# Delay limit for holding the transition mode

**Result.** Let $\alpha>0$, $\theta>0$, and let $k$ be a real constant. The state equation

$$\dot x(t)=\alpha x(t)-\alpha k\,x(t-\theta)$$

can be made stable by a choice of $k$ if and only if $\alpha\theta<1$. The stabilizing gains are then

$$1<k<k_c=\sqrt{1+(\omega/\alpha)^2},$$

where $\omega$ is the root of $\tan(\omega\theta)=\omega/\alpha$ with $0<\omega\theta<\pi/2$. "Stable" means that every solution with a continuous history on $[-\theta,0]$ decays exponentially to zero.

The comments below take the phrases of this statement in turn.

## 1. "The state equation": where $\alpha$ and $k$ come from

A hafnium target is sputtered in a chamber of volume $V$ with oxygen partial pressure $p$. Oxygen enters at the flow $q$ (pressure times volume per time), leaves through a pump of speed $S$, and is taken up by the surfaces at the rate $u(p)$. The premises are a well-mixed gas at constant temperature and an uptake that follows $p$ without lag:

$$V\dot p=q-Sp-u(p).$$

A steady state $p_0$ needs the flow $q_0=Sp_0+u(p_0)$. Put $x=p-p_0$ and keep first-order terms:

$$V\dot x=(q-q_0)-[S+u'(p_0)]\,x .$$

At constant flow this gives $\dot x=\alpha x$ with

$$\alpha=-\frac{S+u'(p_0)}{V}.$$

The transition mode is the case $u'(p_0)<-S$: a rise in pressure lowers the uptake by more than it raises the pumping. Hence $\alpha>0$, and a deviation grows at constant flow.

The controller reads the hafnium emission $E(p)$, with $E'(p_0)<0$ as a premise. All delays of the loop are lumped into one pure delay $\theta$:

$$q(t)=q_0+\kappa\,[E(p(t-\theta))-E(p_0)].$$

For $\kappa>0$, weak emission reduces the oxygen flow. To first order $q-q_0=-\kappa|E'(p_0)|\,x(t-\theta)$. Division by $V$ gives the state equation, with the dimensionless gain

$$k=\frac{\kappa\,|E'(p_0)|}{\alpha V}.$$

## 2. "Stable": the condition on the roots

Measure time in units of $\theta$ and set $a=\alpha\theta$. The trial solution $x=e^{zt/\theta}$ solves the state equation exactly when

$$F(z)=z-a+ak\,e^{-z}=0 .$$

A root with $\operatorname{Re}z\ge0$ is itself a solution that does not decay. Conversely, for a linear equation whose delayed term carries no derivative, the standard theorem on retarded equations states that all solutions decay exponentially if every root has $\operatorname{Re}z<0$. The task is therefore to find all $k$ for which $F$ has no root in the closed right half-plane.

## 3. "$1<k$": why weaker feedback fails

Take $k\le1$ and real $z$. Then $F(0)=a(k-1)\le0$, while $F(z)\to+\infty$ as $z\to+\infty$. By continuity there is a real root $z\ge0$, so the loop is not stable. This covers negative gains as well. From here on, the gain is raised from $k=0$ and the roots are followed.

## 4. Why it suffices to watch the imaginary axis

Let $N(k)$ be the number of roots with $\operatorname{Re}z>0$, counted with multiplicity. For $k\ge0$ and $\operatorname{Re}z\ge0$ we have $|e^{-z}|\le1$, so a root there obeys

$$|z|=|a-ak\,e^{-z}|\le a(1+k).$$

No root can thus arrive in the right half-plane from infinity while $k$ stays bounded. By Rouché's theorem, applied to a half-disk larger than this bound, $N$ is constant on every interval of $k$ in which no root lies on the imaginary axis. At $k=0$ the single root is $z=a>0$, so $N(0)=1$.

## 5. "The root of $\tan(\omega\theta)=\omega/\alpha$": every possible crossing

Insert $z=iy$. Roots come in conjugate pairs, so $y\ge0$ suffices. The real and imaginary parts are

$$k\cos y=1,\qquad ak\sin y=y .$$

For $y=0$ this gives $k=1$. For $y>0$ both $\cos y$ and $\sin y$ must be positive, so $y$ lies in an interval $(2\pi n,\,2\pi n+\pi/2)$ with $n=0,1,2,\dots$ Division, and addition of squares, give

$$\frac{\tan y}{y}=\frac1a,\qquad k=\sqrt{1+(y/a)^2}>1 .$$

How many solutions there are follows from the slope

$$\frac{d}{dy}\,\frac{\tan y}{y}=\frac{y-\sin y\cos y}{y^2\cos^2y}>0,$$

which is positive because $\sin y\cos y=\tfrac12\sin2y<y$ for $y>0$.

- For $n=0$, $\tan y/y$ rises from 1 to infinity. There is one root if $a<1$ and none if $a\ge1$.
- For each $n\ge1$, it rises from 0 to infinity. There is one root for every $a$.

Since $k$ grows with $y$, the root with $n=0$, when it exists, has the smallest gain of all crossings with $y>0$. With $y=\omega\theta$ and $a=\alpha\theta$, that gain is $k_c$.

## 6. Which way the roots cross

Differentiate $F(z(k),k)=0$ and use $ak\,e^{-z}=a-z$:

$$\frac{dz}{dk}=-\frac{a\,e^{-z}}{1-ak\,e^{-z}}=\frac{z-a}{k\,(1-a+z)} .$$

**At $z=0$, $k=1$, with $a\ne1$:**

$$\frac{dz}{dk}=-\frac{a}{1-a}.$$

The root moves left if $a<1$ and right if $a>1$.

**At $z=iy$, $y>0$:** the denominator is nonzero, so the root is simple and moves smoothly with $k$. Multiplication by the conjugate of $1-a+iy$ gives

$$\operatorname{Re}\frac{dz}{dk}=\frac{y^2+a^2-a}{k\,[(1-a)^2+y^2]} .$$

The sign of the numerator becomes visible after inserting $a=y\cos y/\sin y$ from comment 5:

$$y^2+a^2-a=\frac{y\,(y-\sin y\cos y)}{\sin^2y}>0 .$$

Every crossing with $y>0$ therefore goes from left to right as $k$ increases. A pair that has entered the right half-plane does not return at a higher gain.

## 7. "If and only if $\alpha\theta<1$": the count

**Case $a<1$.** On $0\le k<1$ there is no root on the axis, so $N=1$. At $k=1$ the real root passes to the left, and $N=0$ for $1<k<k_c$. No root lies on the axis in this interval either, so the loop is stable. At $k=k_c$ a pair sits on the axis. Beyond it $N\ge2$, because further crossings can add roots but not remove them. The stable interval is exactly $1<k<k_c$.

**Case $a>1$.** Again $N=1$ on $0\le k<1$. At $k=1$ a second real root enters from the left, and all later crossings add roots. Hence $N\ge2$ for every $k>1$. Together with comment 3, no gain stabilizes the loop.

**Case $a=1$.** Here $z=0$ is a double root at $k=1$, and the formula for its velocity fails. Suppose some $k>1$ gave no root with $\operatorname{Re}z\ge0$. Then $|F|$ would have a positive minimum on the half-disk $\operatorname{Re}z\ge0$, $|z|\le2(1+k)$. A slightly larger $a$ changes $F$ there by an arbitrarily small amount, so $F$ would still have no root in the half-disk. By the bound in comment 4 it would have none in the whole closed right half-plane. This contradicts the case $a>1$, so $a=1$ is also excluded. $\blacksquare$

## 8. What happens at $k_c$, and how delay narrows the window

At $k=k_c$ the state equation has the undamped solution $x=\cos\omega t$. Direct insertion confirms it: with $\alpha k_c=\omega/\sin\omega\theta$ and $\alpha=\omega\cos\omega\theta/\sin\omega\theta$,

$$\alpha\cos\omega t-\alpha k_c\cos(\omega t-\omega\theta)=-\omega\sin\omega t .$$

In terms of $y=\omega\theta$ the upper limit is $k_c=1/\cos y$. By comment 5, a larger $a$ means a smaller $y$, and so a smaller $k_c$. As $a\to1$ from below, $y\to0$ and $k_c\to1$: the window closes at the delay $\theta=1/\alpha$.

The band of stabilizing gains narrows from above as the delay grows, and its width shrinks to zero as $\alpha\theta$ approaches 1. The figure shows its two edges, $k_c$ and $k=1$, against $\alpha\theta$, the only parameter on which they depend.

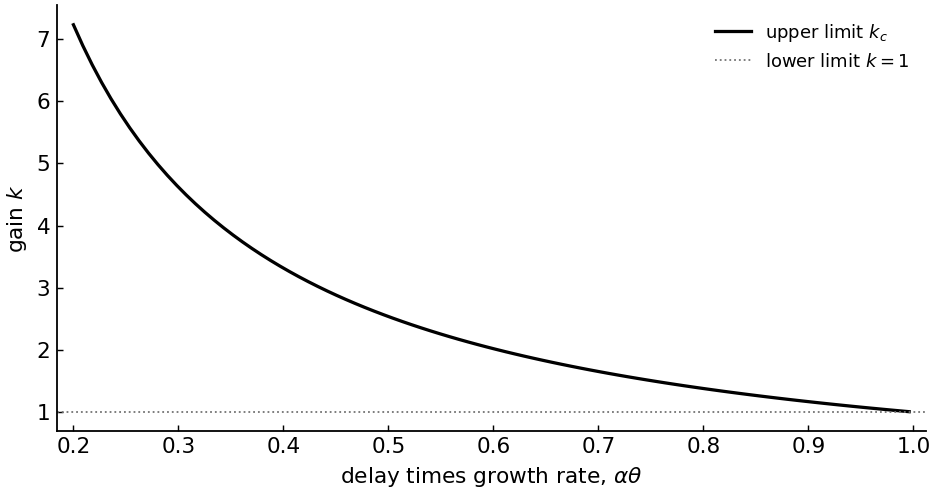

## 9. Numerical illustration: oxygen flow controlled by hafnium emission

All parameters here are assumed, so the results belong to the model of comment 1. The assumed chamber volume is 0.05 m³, the assumed pumping speed 0.2 m³/s, and the assumed uptake slope $u'(p_0)$ is −0.3 m³/s. The growth rate is then

$\alpha=$ 2 s⁻¹,

and the delay must stay below $1/\alpha=$ 0.500 s.

For an assumed loop delay of 0.2 s, $\alpha\theta=$ 0.400, which is less than 1. The root of $\tan y=y/(\alpha\theta)$ in $(0,\pi/2)$ is $y=$ 1.264, so that $\omega=$ 6.32 rad/s and

$k_c=$ 3.32.

Let $E$ be the emission divided by its value in pure metallic mode, with an assumed slope $E'(p_0)$ of −10 Pa⁻¹. Since $\kappa=k\alpha V/|E'(p_0)|$, the condition $1<k<k_c$ becomes a window for the controller setting: $\kappa$ must lie between 0.0100 and 0.0332 Pa m³/s per unit of relative emission.

If the delay doubles to 0.400 s, the upper gain limit falls to $k_c=$ 1.38, and the upper end of the window for $\kappa$ falls to 0.0138 Pa m³/s, while the lower end stays where it was.